Dear colleague,

The capture probability $c$ of your cryopanel is the fraction of the nitrogen arriving at the inlet plane that ends up on the panel. For a baffle of area $A_1$ and transmission probability $W$, with well-mixed gas around a panel of area $A_2$ and sticking probability $s$, it obeys

$$\frac1c=\frac1W+\frac{A_1}{A_2 s}.$$

Below I derive this law, reduce it to one scaling variable, and work out its limits and crossovers for an array at 15 K.

## Premises and balance

The flow is free-molecular: molecules meet surfaces, not each other. $J$ denotes the number of molecules striking unit area per unit time. $A_2$ counts every panel face exposed to the gas. The baffle has the same area $A_1$ on both sides, scatters diffusely and holds no nitrogen, so reciprocity gives it the same $W$ in both directions. "Well mixed" means that a molecule which has passed the baffle forgets its direction, and that the gas behind the baffle strikes all surfaces with one common flux $J_1$. Re-emission from the panel is set to zero until the section on vapour pressure.

With flux $J_0$ at the inlet, molecules enter the inner space at the rate $A_1WJ_0$. They leave it through the baffle at the rate $A_1WJ_1$ and onto the panel at the rate $A_2sJ_1$. In the steady state

$$A_1W(J_0-J_1)=A_2sJ_1,\qquad \frac{J_1}{J_0}=\frac{A_1W}{A_1W+A_2s}.$$

The capture probability is $c=A_2sJ_1/(A_1J_0)$, hence

$$c=\frac{W\,A_2s}{A_1W+A_2s},$$

and its reciprocal is the law above.

## Dimensional analysis

The captured rate $\dot N$ can depend on $J_0$, $A_1$, $A_2$, the area $A_w$ of inert walls behind the baffle, and the pure numbers $W$ and $s$. Dividing by $J_0A_1$ leaves

$$c=\frac{\dot N}{J_0A_1}=F\!\left(W,\;s,\;\frac{A_2}{A_1},\;\frac{A_w}{A_1}\right).$$

Dimensions permit these four groups. The balance removes the rest of the freedom in two steps.

First, $A_w$ drops out. Let $A_t=A_1+A_2+A_w$. Each strike in the mixed gas ends in capture with probability $q=A_2s/A_t$ and in escape with probability $r=A_1W/A_t$. Otherwise the molecule is mixed again. Summing over the number $k$ of earlier inconclusive strikes gives

$$c=W\sum_{k=0}^{\infty}q\,(1-q-r)^k=\frac{Wq}{q+r},$$

in which $A_t$ cancels. The inert wall does change the mean number of strikes after entry, $1/(q+r)=A_t/(A_2s+A_1W)$, which grows linearly with $A_w$.

Second, the panel enters through one product. Define

$$a=\frac{A_2}{A_1},\qquad \sigma=a s,\qquad x=\frac{W}{\sigma}=\frac{A_1W}{A_2s}.$$

Then

$$\frac cW=\frac1{1+x},\qquad \frac c\sigma=\frac{x}{1+x}.$$

The variable $x$ is the ratio of the escape rate to the capture rate behind the baffle. Systems with equal $x$ have equal $c/W$, whatever their separate areas and sticking probabilities.

The gas temperature and molecular mass are absent from $c$. They enter the pumping speed, which I refer to the inlet gas at temperature $T_0$:

$$S=cA_1\frac{\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT_0}{\pi m}}.$$

At fixed $c$ and $A_1$, therefore, $S\propto\sqrt{T_0/m}$.

## The two regimes

**Baffle-limited, $x\ll1$.** The geometric series $1/(1+x)=1-x+x^2-\dots$ gives

$$c\simeq W\left(1-\frac{W}{\sigma}\right).$$

At leading order every molecule that passes the baffle is captured. The correction is the chance of escaping back through it.

**Panel-limited, $x\gg1$.** Expanding in $1/x$ gives

$$c\simeq \sigma\left(1-\frac{\sigma}{W}\right).$$

At leading order the flux behind the baffle equals the inlet flux, and the panel takes its share. The correction is the depletion of the inner gas by the panel.

The error of these two-term forms follows in closed form. Since $(1-x)(1+x)=1-x^2$, the baffle-limited form lies below $c$ by the relative amount $x^2$. The panel-limited form lies below it by $1/x^2$. A relative error no larger than $\delta$ thus requires $x\le\sqrt\delta$ or $x\ge1/\sqrt\delta$. Between these bounds, use the full law.

**Crossover, $x=1$.** The two leading forms $c=W$ and $c=\sigma$ meet here, and the full result is half their common value. With $u=\ln x$, expansion about this point gives

$$\frac cW=\frac1{1+e^u}=\frac12-\frac u4+\frac{u^3}{48}-\dots$$

## Each parameter in turn

Here each parameter varies with the others held fixed. The small and large columns are asymptotic forms; the limits $W\le1$ and $s\le1$ can cut a range off before the large form is reached.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $W$ | $W(1-W/\sigma)$ | $\sigma(1-\sigma/W)$ | $W^*=as$ |
| $s$ | $as(1-as/W)$ | $W(1-W/(as))$ | $s^*=W/a$ |
| $a=A_2/A_1$ | $as(1-as/W)$ | $W(1-W/(as))$ | $a^*=W/s$ |

The crossover in $W$ is reachable when $as\le1$, and the crossover in $s$ when $W\le a$. At the upper ends of the ranges, a Taylor expansion replaces the large form. For a nearly open baffle, $\partial c/\partial W=\sigma^2/(W+\sigma)^2$ yields

$$c\simeq\frac{\sigma}{1+\sigma}\left[1-\frac{\sigma}{1+\sigma}(1-W)\right].$$

For a nearly perfect sticker, $\partial c/\partial s=aW^2/(W+as)^2$ yields

$$c\simeq\frac{aW}{W+a}\left[1-\frac{W}{W+a}(1-s)\right].$$

The inlet area needs separate treatment, because $S$ contains $cA_1$ rather than $c$. At fixed $A_2$, $W$ and $s$,

$$cA_1=\frac{A_1W\,A_2s}{A_1W+A_2s}.$$

For small $A_1$ this is $WA_1[1-WA_1/(sA_2)]$. For large $A_1$ it is $sA_2[1-sA_2/(WA_1)]$. The crossover is at $A_1^*=sA_2/W$. Widening the inlet thus raises $S$ towards the ceiling $sA_2\bar v/4$, while $c$ itself falls.

## Which parameter to change

The logarithmic sensitivities follow from the full law:

$$\frac{\partial\ln c}{\partial\ln W}=\frac{1}{1+x},\qquad
\frac{\partial\ln c}{\partial\ln s}=\frac{\partial\ln c}{\partial\ln a}=\frac{x}{1+x}.$$

The sensitivities to $W$ and to $s$ add to one and are equal at the crossover. For $x<1$, a given small relative improvement of the baffle gains more than the same relative improvement of the panel. For $x>1$ the order is reversed.

For a finite step, doubling the panel area multiplies $c$ by $(2+2x)/(2+x)$. Doubling $W$, where $2W\le1$, multiplies it by $(2+2x)/(1+2x)$.

## Numbers for the nitrogen array

Take nitrogen of molecular mass 28 amu at 300 K in front of the baffle, with $A_1=$ 300 cm² and $A_2=$ 600 cm². For the model I assume $W=$ 0.3 and $s=$ 0.9. The results below are those of this model array.

The groups are $\sigma=$ 1.80 and $x=$ 0.167, so the array lies on the baffle-limited side. The full law gives

- capture probability $c=$ 0.257,
- fraction of transmitted molecules that is captured, $c/W=$ 0.857,
- mean speed $\bar v=$ 476 m/s,
- pumping speed $S=$ 0.919 m³/s.

The crossovers for one parameter at a time are $s^*=$ 0.150 and $A_2^*=$ 100 cm². In the inlet area, the crossover is $A_1^*=$ 1800 cm², and the ceiling on the speed is 6.43 m³/s. The crossover in $W$ would require $W^*=$ 1.80, which exceeds one. At these areas and this sticking probability, no change of $W$ can make the array panel-limited; with the baffle fully open, $c$ reaches 0.643.

Doubling the panel area multiplies $c$ by 1.08, and doubling $W$ multiplies it by 1.75. The sticking probability at which $c$ falls to half its present value follows from doubling $1/c$:

$$s_{1/2}=\frac{sW}{as+2W}.$$

Here it equals 0.113. The baffle thus masks much of a loss in sticking: $s$ must fall by a factor of 8 to halve $c$.

This masking of a loss in sticking shows in the plot of $c$ against $s$, drawn with the two leading forms $W$ and $as$ at fixed $W=$ 0.3, $A_1=$ 300 cm² and $A_2=$ 600 cm². As $s$ decreases from one, $c$ at first falls slowly below the baffle limit, and well below the crossover it follows the panel limit in proportion to $s$. The two limits meet at $s^*=$ 0.150, where $c$ is half their common value.

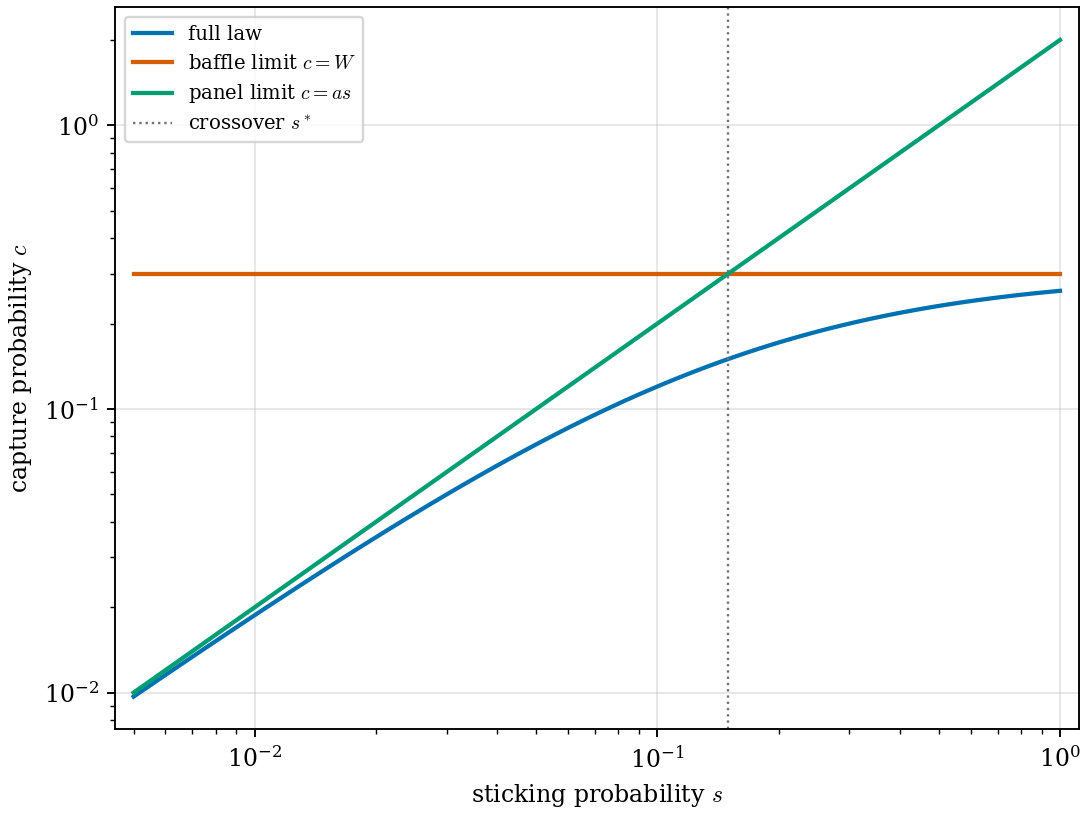

The next table follows a decline in $s$ at fixed $W$ and areas. The values below the first row are further assumed sticking probabilities. The two-term form is the baffle-limited one in the first two rows and the panel-limited one in the last two.

| $s$ | $x$ | $c$, full law | Two-term form | Relative shortfall |
|---|---|---|---|---|
| 0.9 | 0.167 | 0.257 | 0.250 | 0.0278 |
| 0.45 | 0.333 | 0.225 | 0.200 | 0.111 |
| 0.05 | 3 | 0.0750 | 0.0667 | 0.111 |
| 0.015 | 10 | 0.0273 | 0.0270 | 0.0100 |

For a tolerance $\delta=$ 0.01, the baffle-limited two-term form would need $s\ge s^*/\sqrt\delta=$ 1.50. This exceeds one, so at these areas and this $W$ no sticking probability meets that tolerance on the baffle-limited side. The panel-limited form meets it for $s\le s^*\sqrt\delta=$ 0.0150.

## Pressure behind the baffle

The flux and pressure of a Maxwellian gas are related by $J=p/\sqrt{2\pi mk_BT}$. If the inner gas has temperature $T_1$, its pressure obeys

$$\frac{p_1}{p_0}=\frac{x}{1+x}\sqrt{\frac{T_1}{T_0}}.$$

For small $x$ the ratio is $x(1-x)\sqrt{T_1/T_0}$, and it vanishes with $x$. For large $x$ it is $(1-1/x)\sqrt{T_1/T_0}$. Its limit is the thermal-transpiration ratio, which differs from one whenever the two temperatures differ. With an assumed inner gas temperature of 80 K, the model gives $p_1/p_0=$ 0.0738.

This pressure ratio also offers a test of the panel. Once $T_1$ and $T_0$ are known, it determines $x$, and a known $W$ then gives $\sigma=W/x$.

## Vapour pressure of the condensate

Now let the condensate at temperature $T_2$ have vapour pressure $p_v$, and define $J_v=p_v/\sqrt{2\pi mk_BT_2}$. In equilibrium with its vapour, the panel emits as much as it captures, namely $sJ_v$ per unit area. I take this emission to be unchanged by the arriving gas, and $s$ to be the same for warm and cold molecules. The balance becomes

$$A_1W(J_0-J_1)=A_2s(J_1-J_v).$$

Eliminating $J_1$ gives the net captured rate $cA_1(J_0-J_v)$, with the same $c$ as before. The net capture probability is therefore

$$c_{\rm net}=c\left(1-\frac{p_v}{p_0}\sqrt{\frac{T_0}{T_2}}\right).$$

This adds a crossover in pressure. Net pumping stops at $p_0=p_v\sqrt{T_0/T_2}$, which for your temperatures is 4.47 times the vapour pressure at the panel. Neither the baffle nor the sticking probability shifts this point.

At an inlet pressure of 10⁻⁴ Pa, the relative loss stays within $\delta=$ 0.01 as long as

$$p_v\le\delta\,p_0\sqrt{\frac{T_2}{T_0}},$$

which here is 2.24 × 10⁻⁷ Pa. That is the number to compare with the vapour pressure of your condensate at 15 K.

## How much rests on the mixing

The mixing premise can be relaxed for the first flight behind the baffle. Let the rear face of the baffle be flat, so that a molecule leaving it cannot strike it again before meeting another surface. Let a fraction $g$ of the entering molecules hit the panel on that first flight. Those that are not captured then join the mixed gas, where the capture probability is $\sigma/(W+\sigma)$. Hence

$$c_g=W\left[gs+(1-gs)\frac{\sigma}{W+\sigma}\right]=c\left(1+g\,\frac{WA_1}{A_2}\right).$$

The relative correction is linear in $W$ and in $A_1/A_2$, and it does not contain $s$. It vanishes for a dense baffle or a large panel. Since $g\le1$, it is at most $WA_1/A_2$, which is 0.150 for the model array. Direct flight can thus raise $c$ from 0.257 to at most 0.296.

The opposite extreme shows what the premise does. For $W=s=1$ and $A_1=A_2$, the mixed law gives $c=\frac12$, because the mixed gas strikes the opening and the panel equally often. With $g=1$ the same system gives $c=1$, because every molecule meets the panel before it can return.